# Interfacial carbon activity and the carbon-free CO window

A crystal of silicon carbide oxidises under a layer of its own oxide, and the carbon monoxide formed at the buried interface escapes through that layer. The comments below derive the carbon activity at the interface, the range of CO pressure in which neither graphite nor free silicon can separate there, and the furnace oxygen pressure below which graphite cannot separate.

## The premises, and what a pressure means inside a solid

1. The temperature $T$ is uniform. The condensed phases considered are SiC, SiO₂, graphite and crystalline silicon. Each is pure, stoichiometric and unstrained, with a chemical potential independent of pressure.
2. The interface is planar and contributes no term to the Gibbs energy. The polarity of the SiC face therefore enters none of the equilibrium relations.
3. CO and O₂ are ideal gases.
4. SiC, SiO₂, CO and O₂ are in equilibrium with one another at the interface. The furnace gas need not be in equilibrium with the interface.

With $R$ the gas constant and $p^\circ$ the standard pressure, the molar chemical potential of a gas is

$$\mu_i=\mu_i^\circ+RT\ln P_i,\qquad P_i=\frac{p_i}{p^\circ}. \tag{1}$$

Capital $P$ denotes a pure number and lower-case $p$ a pressure. For a molecule dissolved in the oxide, (1) defines $p_i$ as the pressure of the ideal gas that has the same chemical potential. No gas pocket is needed for this definition. The symbols $P_{\mathrm{CO}}$ and $P_{\mathrm{O_2}}$ refer to the interface throughout.

Every reaction conserves each element, so one zero of energy per element may be chosen freely. We set $\mu^\circ=0$ for graphite, crystalline silicon and O₂ at $p^\circ$, all at temperature $T$. The standard chemical potential of a compound is then its standard Gibbs energy of formation, written $g_i$. We take $g_{\mathrm{SiC}}<0$, so that the carbide is stable against its elements.

## Carbon has an activity where there is no graphite

Let $n_i$ be the amount of species $i$ and $N_{ei}$ the number of atoms of element $e$ in its formula. At fixed temperature and pressure, equilibrium minimises the Gibbs energy $G$ at fixed element totals $b_e=\sum_i N_{ei}n_i$. Introduce one Lagrange multiplier $\lambda_e$ for each total. Since $\partial G/\partial n_i=\mu_i$, the condition for every species present is

$$\mu_i=\sum_e N_{ei}\lambda_e. \tag{2}$$

For a small change of the amounts it follows that $dG=\sum_i\mu_i\,dn_i=\sum_e\lambda_e\,db_e$. Thus $\lambda_{\mathrm C}$ is the change of $G$ per mole of carbon added to the equilibrated mixture, whichever species receives it. The activities relative to graphite and to crystalline silicon are defined by

$$a_{\mathrm C}=e^{\lambda_{\mathrm C}/RT},\qquad a_{\mathrm{Si}}=e^{\lambda_{\mathrm{Si}}/RT}. \tag{3}$$

These definitions use graphite and silicon as reference states and do not require either phase to be present.

## One pressure fixes all three element potentials

Write (2) for the carbide, the oxide and carbon monoxide:

$$\lambda_{\mathrm{Si}}+\lambda_{\mathrm C}=g_{\mathrm{SiC}}, \tag{4a}$$

$$\lambda_{\mathrm{Si}}+2\lambda_{\mathrm O}=g_{\mathrm{SiO_2}}, \tag{4b}$$

$$\lambda_{\mathrm C}+\lambda_{\mathrm O}=g_{\mathrm{CO}}+RT\ln P_{\mathrm{CO}}. \tag{4c}$$

In the unknowns $(\lambda_{\mathrm{Si}},\lambda_{\mathrm C},\lambda_{\mathrm O})$ this linear system has determinant $-3$. It therefore has a unique solution for given $T$ and $P_{\mathrm{CO}}$.

Subtracting (4b) from (4a) removes silicon and leaves $\lambda_{\mathrm C}-2\lambda_{\mathrm O}=g_{\mathrm{SiC}}-g_{\mathrm{SiO_2}}$. Adding twice (4c) removes oxygen:

$$3\lambda_{\mathrm C}=g_{\mathrm{SiC}}+2g_{\mathrm{CO}}-g_{\mathrm{SiO_2}}+2RT\ln P_{\mathrm{CO}}. \tag{5}$$

The weights used in this elimination are the coefficients of the reaction

$$\mathrm{SiC}+2\,\mathrm{CO}\rightleftharpoons\mathrm{SiO_2}+3\,\mathrm C. \tag{6}$$

One SiO₂ needs the oxygen of two CO molecules. Their two carbon atoms join the one from the carbide, which makes three. For the reaction in the direction written, define

$$\Delta G^\circ=g_{\mathrm{SiO_2}}-g_{\mathrm{SiC}}-2g_{\mathrm{CO}},\qquad K=e^{-\Delta G^\circ/RT}.$$

Equation (5) becomes $3\ln a_{\mathrm C}=\ln K+2\ln P_{\mathrm{CO}}$, that is,

$$\boxed{a_{\mathrm C}=\left(K\,P_{\mathrm{CO}}^{2}\right)^{1/3}.} \tag{7}$$

## Where the oxygen went, and why the exponent is 2/3

Reaction (6) contains no O₂ because it is the oxidation $\mathrm{SiC}+\tfrac32\mathrm{O_2}\to\mathrm{SiO_2}+\mathrm{CO}$ minus three times the combustion $\mathrm C+\tfrac12\mathrm{O_2}\to\mathrm{CO}$. The interfacial oxygen pressure is still determined. Equation (2) for O₂ reads $RT\ln P_{\mathrm{O_2}}=2\lambda_{\mathrm O}$, and the difference of (4a) and (4b) then gives

$$P_{\mathrm{O_2}}=Q\,a_{\mathrm C},\qquad Q=e^{(g_{\mathrm{SiO_2}}-g_{\mathrm{SiC}})/RT}. \tag{8}$$

The oxygen pressure and the carbon activity thus rise together. A higher oxygen potential lowers the silicon potential through (4b), and a lower silicon potential raises the carbon potential through (4a).

Equation (4c) by itself says $P_{\mathrm{CO}}=a_{\mathrm C}P_{\mathrm{O_2}}^{1/2}e^{-g_{\mathrm{CO}}/RT}$, which would make $a_{\mathrm C}$ proportional to $P_{\mathrm{CO}}$ at fixed oxygen pressure. Inserting (8) supplies a further factor $a_{\mathrm C}^{1/2}$. Hence $P_{\mathrm{CO}}\propto a_{\mathrm C}^{3/2}$, in agreement with (7).

## Why unit activity is the boundary

Move a small amount $\delta n>0$ of carbon from the equilibrated mixture into graphite. The mixture loses the Gibbs energy $\lambda_{\mathrm C}\,\delta n$, and the graphite has zero molar Gibbs energy by convention. The net change is

$$\delta G=-\lambda_{\mathrm C}\,\delta n=-RT\ln a_{\mathrm C}\;\delta n. \tag{9}$$

This holds whichever species supplies the carbon, so it covers every route to graphite. Setting $a_{\mathrm C}=1$ in (7) defines the saturation pressure $P_+$:

$$P_+=K^{-1/2},\qquad a_{\mathrm C}=\left(\frac{P_{\mathrm{CO}}}{P_+}\right)^{2/3}. \tag{10}$$

There are three cases.

- For $P_{\mathrm{CO}}<P_+$, forming graphite raises $G$. Reversing the transfer lowers $G$, so any graphite already present is unstable.
- For $P_{\mathrm{CO}}=P_+$, graphite can coexist with the carbide and the oxide.
- For $P_{\mathrm{CO}}>P_+$, forming graphite lowers $G$. The activity (7) then exceeds one and describes a constrained state in which graphite is prevented from forming.

Free graphite is therefore thermodynamically excluded if and only if

$$\boxed{P_{\mathrm{CO}}<K^{-1/2}.} \tag{11}$$

Once graphite is present and equilibrated, $\lambda_{\mathrm C}=0$ is a fourth equation for the three unknowns of (4a)–(4c). The four equations are compatible at the single value $P_{\mathrm{CO}}=P_+$. The three solids together pin the CO pressure at each temperature.

## How the boundary depends on the standard pressure and on temperature

Replace $p^\circ$ by $s\,p^\circ$. At a fixed zero of energy, the standard chemical potential of CO rises by $RT\ln s$. Since CO is the one gas in (6), $\Delta G^\circ$ falls by $2RT\ln s$ and $K$ becomes $s^2K$. Meanwhile $P_{\mathrm{CO}}$ becomes $P_{\mathrm{CO}}/s$. The product $KP_{\mathrm{CO}}^2$ is unchanged, and so is the physical boundary $p_+=p^\circ K^{-1/2}$.

For the temperature dependence, apply the van 't Hoff relation $d\ln K/dT=\Delta H^\circ/RT^2$, where $\Delta H^\circ$ is the standard enthalpy of (6):

$$\frac{d\ln P_+}{dT}=-\frac{\Delta H^\circ}{2RT^2}.$$

If (6) is exothermic as written, heating raises the CO pressure that the interface can hold without graphite.

## The window has a lower edge

Lowering $P_{\mathrm{CO}}$ lowers the carbon activity, but (4a) ties the two activities together:

$$a_{\mathrm{Si}}\,a_{\mathrm C}=a_0,\qquad a_0=e^{g_{\mathrm{SiC}}/RT}<1. \tag{12}$$

The argument leading to (9), repeated for silicon, excludes free silicon when $a_{\mathrm{Si}}<1$, which means $a_{\mathrm C}>a_0$. By (10) this requires $P_{\mathrm{CO}}>P_+a_0^{3/2}$. The SiC/SiO₂ interface is stable against both elements in the window

$$P_-<P_{\mathrm{CO}}<P_+,\qquad P_-=K^{-1/2}a_0^{3/2}. \tag{13}$$

At the lower edge the reaction $3\,\mathrm{Si}+2\,\mathrm{CO}\rightleftharpoons\mathrm{SiO_2}+2\,\mathrm{SiC}$ is in equilibrium. The logarithmic width of the window is

$$\ln\frac{P_+}{P_-}=-\frac{3g_{\mathrm{SiC}}}{2RT}.$$

At a given temperature the stability of the carbide sets this width. The formation energies of SiO₂ and CO shift both edges by the same factor.

## "Carbon-free" refers to a phase

Add to the model a set of independent sites, too few to alter the element potentials, each able to hold one excess carbon atom. Let $g_d$ be the molar Gibbs energy of moving carbon from graphite into these sites, without the entropy of mixing. If a fraction $\theta$ is filled from the interface, the Gibbs energy per mole of sites is

$$\theta\,(g_d-\lambda_{\mathrm C})+RT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Its derivative is $g_d-\lambda_{\mathrm C}+RT\ln[\theta/(1-\theta)]$, and its second derivative is positive. The minimum lies at

$$\frac{\theta}{1-\theta}=a_{\mathrm C}\,e^{-g_d/RT}=\left(\frac{P_{\mathrm{CO}}}{P_+}\right)^{2/3}e^{-g_d/RT}.$$

For finite $g_d$ the occupancy is positive throughout the window. Condition (11) excludes a graphite phase while leaving a population of carbon point defects.

## Slow escape sets the interfacial CO pressure

Relating $P_{\mathrm{CO}}$ to the furnace gas takes two more premises.

5. The oxide is a uniform layer of thickness $X$. O₂ and CO are the sole species that cross it, and they do not react with each other inside it. Each obeys Henry's law, with concentration $c_i^\circ P_i$, and Fick's law, with a constant diffusivity $D_i$.
6. The concentration profiles are quasi-steady. The outer surface is in equilibrium with a furnace gas that has the reduced oxygen pressure $P_f=p_f/p^\circ$ and contains no CO.

A steady flux with constant $D_i$ means a linear profile. With the permeabilities $\Pi_i=D_ic_i^\circ$, the inward oxygen flux and the outward CO flux are

$$J_{\mathrm{O_2}}=\Pi_{\mathrm{O_2}}\frac{P_f-P_{\mathrm{O_2}}}{X},\qquad J_{\mathrm{CO}}=\Pi_{\mathrm{CO}}\frac{P_{\mathrm{CO}}}{X}. \tag{14}$$

Define $\rho=\Pi_{\mathrm{O_2}}/\Pi_{\mathrm{CO}}$, so that slow CO escape means $\rho>1$. If neither element accumulates at the interface, each SiC consumed takes up $\tfrac32$ O₂ and releases one CO. Then $J_{\mathrm{CO}}=\tfrac23J_{\mathrm{O_2}}$, and

$$P_{\mathrm{CO}}=\tfrac23\,\rho\,(P_f-P_{\mathrm{O_2}}). \tag{15}$$

The thickness cancels because both fluxes vary as $1/X$. Substituting (8) and (10) gives one equation for the activity:

$$P_f=\frac{3P_+}{2\rho}\,a_{\mathrm C}^{3/2}+Q\,a_{\mathrm C}. \tag{16}$$

The right side increases monotonically from zero without bound, so each $P_f$ has one solution. That solution is below one if and only if

$$P_f<P_{f+}=\frac{3P_+}{2\rho}+Q. \tag{17}$$

A furnace gas free of CO can thus still saturate the interface with carbon, and slower escape lowers the oxygen pressure at which this happens. When $Qa_{\mathrm C}/P_f\ll1$, the last term of (16) can be dropped, leaving

$$P_{\mathrm{CO}}\simeq\tfrac23\,\rho P_f,\qquad a_{\mathrm C}\simeq\left(\frac{2\rho P_f}{3P_+}\right)^{2/3}. \tag{18}$$

## Above the threshold the carbon balance changes

Let $P_f>P_{f+}$, and suppose that graphite forms, reaches equilibrium and obstructs neither flux. The interface is then pinned at $P_{\mathrm{CO}}=P_+$ and $P_{\mathrm{O_2}}=Q$. If a fraction $f$ of the carbon from the carbide stays behind, conservation of the elements requires

$$\mathrm{SiC}+\tfrac{3-f}{2}\,\mathrm{O_2}\to\mathrm{SiO_2}+(1-f)\,\mathrm{CO}+f\,\mathrm C.$$

The flux ratio $r=J_{\mathrm{CO}}/J_{\mathrm{O_2}}$ must agree with both this stoichiometry and (14):

$$r=\frac{2(1-f)}{3-f}=\frac{P_+}{\rho\,(P_f-Q)}.$$

Multiplying out the first equality gives $3r-rf=2-2f$, so

$$f=\frac{2-3r}{2-r}. \tag{19}$$

At the threshold (17), $r=\tfrac23$ and $f=0$, which joins the graphite-free solution continuously. As CO escape is shut off, $r\to0$ and $f\to1$.

## Numerical illustration: Si-face oxidation at 1300 °C

Consider a model of Si-face oxidation that obeys premises 1–6 at $T$ = 1573.15 K, with $p^\circ$ = 100 kPa. The following round values are assumed parameters, and all results below belong to this model.

| Assumed parameter | Value |
|---|---|
| $g_{\mathrm{SiC}}$ | −60 kJ/mol |
| $g_{\mathrm{SiO_2}}$ | −630 kJ/mol |
| $g_{\mathrm{CO}}$ | −250 kJ/mol |
| Permeability ratio $\rho$ | 10 |

These give $RT$ = 13.08 kJ/mol and $\Delta G^\circ$ = −70 kJ/mol, hence $K$ = 211. By (10), graphite saturation occurs at $p_+$ = 6.88 kPa. With $a_0$ = 0.0102, the lower edge (13) is $p_-$ = 7.07 Pa, so the window spans a factor of 973 in CO pressure.

The carbon activity rises and the silicon activity falls as the interfacial CO pressure increases, and both lie below one only in the window between $p_-$ and $p_+$. The lines follow (10) and (12) at 1300 °C with the assumed formation energies, and have slopes $\pm\tfrac23$ on the logarithmic axes. Outside the window they describe constrained states, in which free silicon (below $p_-$) or graphite (above $p_+$) is prevented from forming.

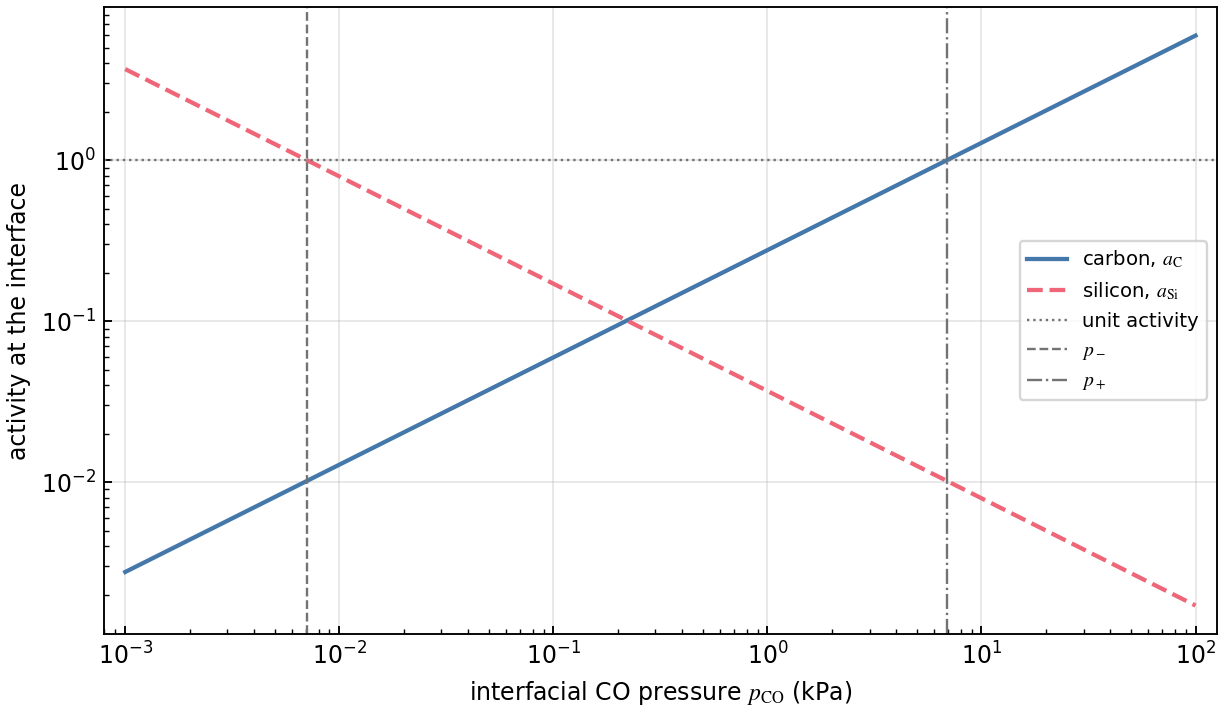

Equation (8) gives $Q$ = 1.19 × 10⁻¹⁹. By (17), the interface reaches graphite saturation at a furnace oxygen pressure of 1.03 kPa. The table applies (18), (12) and (9) to one furnace pressure on each side of this threshold, with graphite prevented from forming.

| Quantity | $p_f$ = 10 kPa | $p_f$ = 0.5 kPa |
|---|---|---|
| Interfacial $p_{\mathrm{CO}}$ (kPa) | 66.7 | 3.33 |
| $a_{\mathrm C}$ | 4.54 | 0.617 |
| $a_{\mathrm{Si}}$ | 0.00224 | 0.0165 |
| $\delta G/\delta n$ for forming graphite (kJ/mol) | −19.8 | 6.32 |
| Dropped fraction $Qa_{\mathrm C}/P_f$ | 5.4 × 10⁻¹⁸ | 1.5 × 10⁻¹⁷ |

The last row confirms the condition for (18) in both cases. At 10 kPa of oxygen the interface is supersaturated with carbon. If graphite forms and equilibrates, the CO pressure falls to 6.88 kPa, the flux ratio becomes $r$ = 0.0688, and by (19) a fraction $f$ = 0.929 of the carbon from the carbide stays behind. At 0.5 kPa of oxygen the interfacial CO pressure lies inside the window, both activities are below one, and neither graphite nor free silicon can separate.